# Wegscheider constraints on a diamond growth mechanism

A reversible surface mechanism has a forward and a reverse rate constant for every step. When steps can be combined so that nothing changes, their equilibrium constants are linked, and some reverse constants follow from the rest. This tutorial derives the link twice for a general mechanism and applies it to a model of diamond growth from methyl, atomic hydrogen and molecular hydrogen.

## Model and conventions

A surface site is labelled by its host atom $\mathrm{C_d}$. It has four states: hydrogen-terminated $\mathrm{C_dH}$, open $\mathrm{C_d^\bullet}$, methylated $\mathrm{C_dCH_3}$, and the radical $\mathrm{C_dCH_2^\bullet}$. The symbol $\mathrm{C_b}$ is a carbon atom added to the bulk. The model has seven steps:

| Step | Reaction |
|---|---|
| 1 | $\mathrm{C_dH + H \rightleftharpoons C_d^\bullet + H_2}$ |
| 2 | $\mathrm{C_d^\bullet + H \rightleftharpoons C_dH}$ |
| 3 | $\mathrm{C_d^\bullet + CH_3 \rightleftharpoons C_dCH_3}$ |
| 4 | $\mathrm{C_dCH_3 + H \rightleftharpoons C_dCH_2^\bullet + H_2}$ |
| 5 | $\mathrm{C_dCH_2^\bullet + H \rightleftharpoons C_dCH_3}$ |
| 6 | $\mathrm{C_dCH_2^\bullet \rightleftharpoons C_d^\bullet + C_b + H_2}$ |
| 7 | $\mathrm{C_dCH_2^\bullet \rightleftharpoons C_dH + C_b + H}$ |

The activity $a_i$ is the site fraction for a surface state, $p_i/p^\circ$ for a gas with $p^\circ=$ 100 kPa, and 1 for bulk carbon. Step $j$ consumes $\nu^-_{ij}$ and produces $\nu^+_{ij}$ units of species $i$. Its net rate per site is

$$v_j=k_j\prod_i a_i^{\nu^-_{ij}}-k_{-j}\prod_i a_i^{\nu^+_{ij}},\qquad K_j=\frac{k_j}{k_{-j}} .$$

All rate constants are positive, refer to one common temperature $T$, and do not depend on composition. The stoichiometric matrix is $N_{ij}=\nu^+_{ij}-\nu^-_{ij}$. Its rows include **every** species: surface states, gases and bulk carbon.

## The result

Let a mechanism have $M$ reversible mass-action steps and let $N$ have rank $r$. For every set of coefficients $c_j$ with zero net change,

$$\sum_j N_{ij}c_j=0\ \text{ for all } i\quad\Longrightarrow\quad \prod_{j=1}^{M}K_j^{c_j}=1 .$$

Exactly $M-r$ of these conditions are independent. With all forward constants given, closed cycles fix $M-r$ reverse constants in terms of the other $r$.

For the diamond model $M=7$ and $r=5$, so there are two independent cycles:

- Steps 1 and 2 together turn $\mathrm{2H}$ into $\mathrm{H_2}$. So do steps 4 and 5. Running the first pair forward and the second pair backward changes nothing, so $K_1K_2=K_4K_5$.
- Step 7 followed by step 1 has the same net reaction as step 6, so $K_6=K_1K_7$.

## Derivation 1: standard chemical potentials

**Step 1. Equilibrium of a single step.** For ideal gases, an ideal mixture of site states and a pure bulk solid,

$$\mu_i=\mu_i^\circ+RT\ln a_i .$$

The Gibbs energy change of step $j$ per mole of turnovers is therefore

$$\Delta_jG=\sum_iN_{ij}\mu_i=\sum_iN_{ij}\mu_i^\circ+RT\ln\prod_ia_i^{N_{ij}} .$$

Choose a composition at which $\Delta_jG=0$. Such a composition exists for each diamond step, because each changes the amount of at least one gas, whose pressure can be adjusted. In a general mechanism its existence is a premise. There,

$$\prod_ia_i^{N_{ij}}=\exp\Big(-\frac{1}{RT}\sum_iN_{ij}\mu_i^\circ\Big).$$

**Step 2. Link to the rate constants.** A step with $\Delta_jG=0$ has no net rate. Setting $v_j=0$ gives $K_j=\prod_ia_i^{N_{ij}}$ at the same composition. Hence

$$\ln K_j=-\frac{1}{RT}\sum_iN_{ij}\mu_i^\circ .$$

Neither side depends on composition, so this relation also holds when the step is away from equilibrium.

**Step 3. Sum over a cycle.** Multiply by $c_j$, add the steps, and exchange the order of the sums:

$$\sum_jc_j\ln K_j=-\frac{1}{RT}\sum_i\mu_i^\circ\Big(\sum_jN_{ij}c_j\Big)=0 .$$

The bracket is the net change of species $i$, which vanishes. Exponentiation gives $\prod_jK_j^{c_j}=1$.

**Step 4. Count the conditions.** The vectors $c$ with $Nc=0$ form a space of dimension $M-r$. A basis of that space gives $M-r$ independent linear equations for the numbers $\ln K_j$, and every other cycle condition is a linear combination of them.

There are no further conditions. The solutions of these equations form a space of dimension $M-(M-r)=r$. The vectors $-N^{\mathsf T}\mu^\circ/RT$, with arbitrary $\mu^\circ$, lie in that space and also span $r$ dimensions. The two spaces coincide, so every set of $K_j$ that satisfies the cycles belongs to some set of standard potentials.

## Derivation 2: detailed balance and elimination

This route uses no chemical potential. Its premise is detailed balance: there is one composition $a_i^*>0$ at which the forward rate of every step equals its own reverse rate.

**Step 1. Write the balance.** Setting all $v_j=0$ at $a^*$ gives, for all $j$ together,

$$K_j=\prod_i(a_i^*)^{N_{ij}} .$$

**Step 2. Eliminate the dependent steps.** Select $r$ steps $b$ whose columns of $N$ are linearly independent. Each of the other $M-r$ steps $d$ has a column that is a unique combination of these:

$$N_{id}=\sum_b N_{ib}\,m_{bd} .$$

Insert this exponent into the balance of step $d$:

$$K_d=\prod_i(a_i^*)^{\sum_bN_{ib}m_{bd}}=\prod_b\Big[\prod_i(a_i^*)^{N_{ib}}\Big]^{m_{bd}}=\prod_bK_b^{m_{bd}} .$$

The unknown composition has dropped out. There are $M-r$ such equations. Each contains a constant $K_d$ that occurs in none of the others, so they are independent.

**Step 3. Recover every cycle.** Let $Nc=0$. Replacing the dependent columns gives

$$\sum_bN_{ib}\Big(c_b+\sum_dm_{bd}c_d\Big)=0 .$$

The selected columns are independent, so $c_b=-\sum_dm_{bd}c_d$. Therefore

$$\prod_jK_j^{c_j}=\prod_d\Big[K_d\prod_bK_b^{-m_{bd}}\Big]^{c_d}=1 .$$

**Step 4. Show that the selected constants are free.** For any positive $K_b$, the $r$ equations $\sum_iN_{ib}\ln a_i^*=\ln K_b$ have linearly independent left-hand sides, so they have a solution with positive activities. It balances the dependent steps too, once their constants obey Step 2.

The diamond model also requires site fractions that sum to 1 and a bulk activity of 1. Select steps 1, 2, 3, 4 and 6, and choose any hydrogen activity $y_2=p_{\mathrm{H_2}}/p^\circ$. With $y_1=p_{\mathrm H}/p^\circ$ and $y_3=p_{\mathrm{CH_3}}/p^\circ$, the five balances give

$$y_1=\sqrt{\frac{y_2}{K_1K_2}},\qquad y_3=\frac{y_2^2}{K_3K_4K_6\,y_1},$$

$$\frac{x_{\mathrm{C_dH}}}{x_0}=\frac{y_2}{K_1y_1},\qquad \frac{x_{\mathrm{C_dCH_3}}}{x_0}=K_3y_3,\qquad \frac{x_{\mathrm{C_dCH_2^\bullet}}}{x_0}=\frac{y_2}{K_6},$$

where $x_0$ is the fraction of open sites. The sum of the four fractions then sets $x_0$. Every choice of the five constants thus has a valid balanced composition. Inserting it in steps 5 and 7 gives

$$K_5=\frac{x_{\mathrm{C_dCH_3}}}{x_{\mathrm{C_dCH_2^\bullet}}\,y_1}=\frac{K_1K_2}{K_4},\qquad K_7=\frac{x_{\mathrm{C_dH}}\,y_1}{x_{\mathrm{C_dCH_2^\bullet}}}=\frac{K_6}{K_1} .$$

These are the two cycle conditions stated above.

## What each route assumes

Both routes assume reversible mass-action steps, one temperature, and rate constants independent of composition. Neither assumes that the reactor runs at equilibrium: the equilibrium composition serves to identify ratios of constants, and those constants also apply during growth.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Physical premise | Each species has a standard potential; a step with $\Delta_jG=0$ has no net rate | One positive composition balances every step separately |
| Mixture model | Ideal gases, ideal site mixture, pure bulk | Enters through the mass-action rates |
| Equilibrium used | One step at a time | All steps together |
| Mathematical tool | Null space of $N$ | Elimination of dependent columns |

The premise of Derivation 2 is stronger than a steady state. A steady state of all species requires $Nv=0$, which permits a nonzero $v$ that circulates around a closed cycle. Detailed balance requires $v=0$.

## Using the constraints

**Fill in the missing constants.** Take a substrate at 1200 K. The five selected constants below are assumed values of the model; the last two follow from the cycles.

| Constant | Value | Origin |
|---|---|---|
| $K_1$ | 50 | assumed |
| $K_2$ | 6 × 10¹¹ | assumed |
| $K_3$ | 10⁷ | assumed |
| $K_4$ | 100 | assumed |
| $K_6$ | 10⁶ | assumed |
| $K_5=K_1K_2/K_4$ | 3.00 × 10¹¹ | cycle |
| $K_7=K_6/K_1$ | 20000 | cycle |

With an assumed forward constant $k_5=$ 5 × 10⁸ s⁻¹, the reverse constant must be $k_{-5}=k_5/K_5=$ 0.00167 s⁻¹. Step 3 has coefficient zero in both cycles, so $k_{-3}$ is not fixed by them.

**Constrain Arrhenius parameters as well.** Let $k_{\pm j}=A_{\pm j}\exp(-E_{\pm j}/RT)$ with constant $A$ and $E$. The cycle condition reads

$$\sum_jc_j\ln\frac{A_j}{A_{-j}}=\frac{1}{RT}\sum_jc_j(E_j-E_{-j}) .$$

If it holds at two different temperatures, both sums must be zero. Prefactors and activation energies therefore close separately.

**See what a violation does.** Consider steps 4 and 5 alone, acting on a total fraction $\Theta$ of sites in the states $\mathrm{C_dCH_3}$ and $\mathrm{C_dCH_2^\bullet}$. Equal net rates $v_4=v_5=J$ keep both fractions steady. Solving this balance gives

$$J=\Theta\,\frac{k_4k_5y_1^2-k_{-4}k_{-5}y_2}{k_4y_1+k_{-4}y_2+k_5y_1+k_{-5}} .$$

Now hold the gas at the equilibrium set by steps 1 and 2, $y_2=K_1K_2y_1^2$. With $\varphi=K_4K_5/(K_1K_2)$,

$$J=\Theta\,\frac{k_{-4}k_{-5}y_2\,(\varphi-1)}{k_4y_1+k_{-4}y_2+k_5y_1+k_{-5}} .$$

The flux vanishes if and only if $\varphi=1$. For $\varphi>1$ the surface turns $\mathrm{2H}$ into $\mathrm{H_2}$ in a gas that is already at equilibrium.

For a hydrogen pressure of 3 kPa, the model's equilibrium pressure of atomic hydrogen is 0.00316 Pa. Take an assumed $k_4=$ 5 × 10⁷ s⁻¹ and keep $k_5$ as above, but set $k_{-5}$ too small so that $\varphi=$ 2. The false turnover is then $J/\Theta=$ 8.32 × 10⁻⁴ s⁻¹. In terms of energy, the standard Gibbs energies fail to close around the cycle by $RT\ln\varphi=$ 6.92 kJ/mol.

A value of $k_{-5}$ that is too large ($\varphi<1$) drives the false turnover backward, whereas one that is too small ($\varphi>1$) drives it forward. The plot shows $J/\Theta$ against $\varphi$ when only $k_{-5}$ is varied, with the hydrogen pressure held at 3 kPa and $k_4$, $k_5$ and the other equilibrium constants as above. The curve crosses zero only at $\varphi=1$ and flattens toward large $\varphi$.

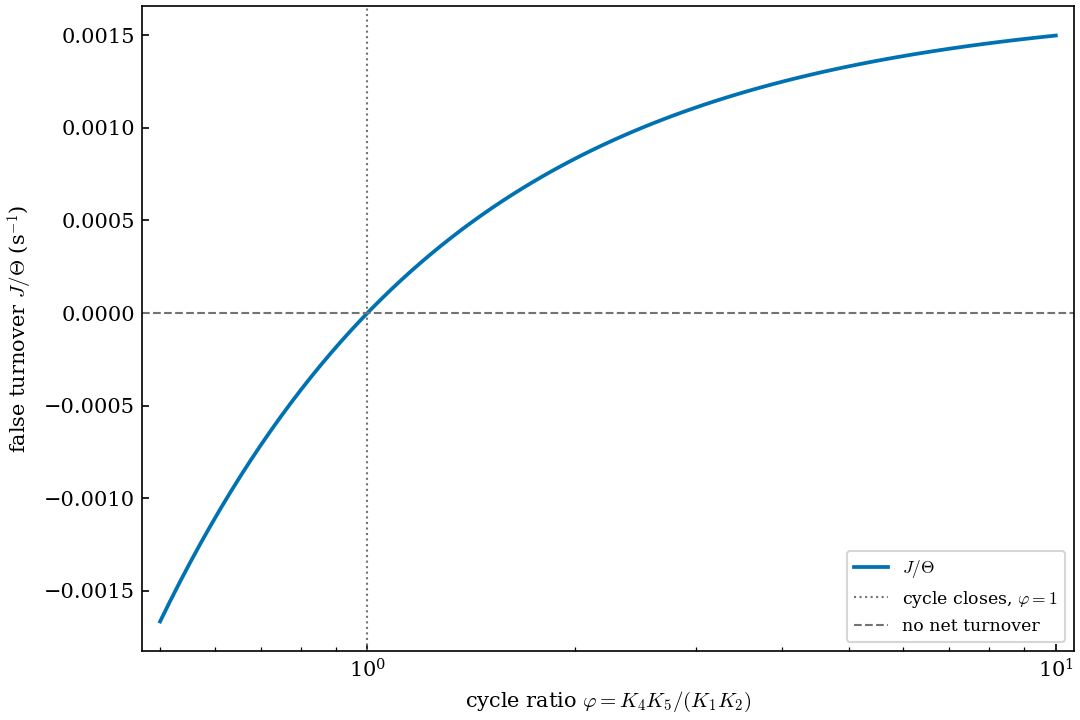

**Add gas and bulk thermochemistry.** Some combinations restore every surface state but change the gas or the bulk. Derivation 1 gives their products from standard potentials of gases and bulk carbon alone:

$$K_1K_2=\exp\Big(-\frac{\mu^\circ_{\mathrm{H_2}}-2\mu^\circ_{\mathrm H}}{RT}\Big),$$

$$K_3K_4K_6=\exp\Big(-\frac{\mu^\circ_{\mathrm{C_b}}+2\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{CH_3}}-\mu^\circ_{\mathrm H}}{RT}\Big).$$

The second combination is the growth reaction $\mathrm{CH_3+H\rightleftharpoons C_b+2H_2}$. Let $r_s$ be the rank of the four surface rows of $N$; here $r_s=3$. Closed cycles and these potentials together impose $M-r_s=4$ conditions: the two Wegscheider constraints and the two relations just written. The number of free equilibrium constants falls from 5 to 3.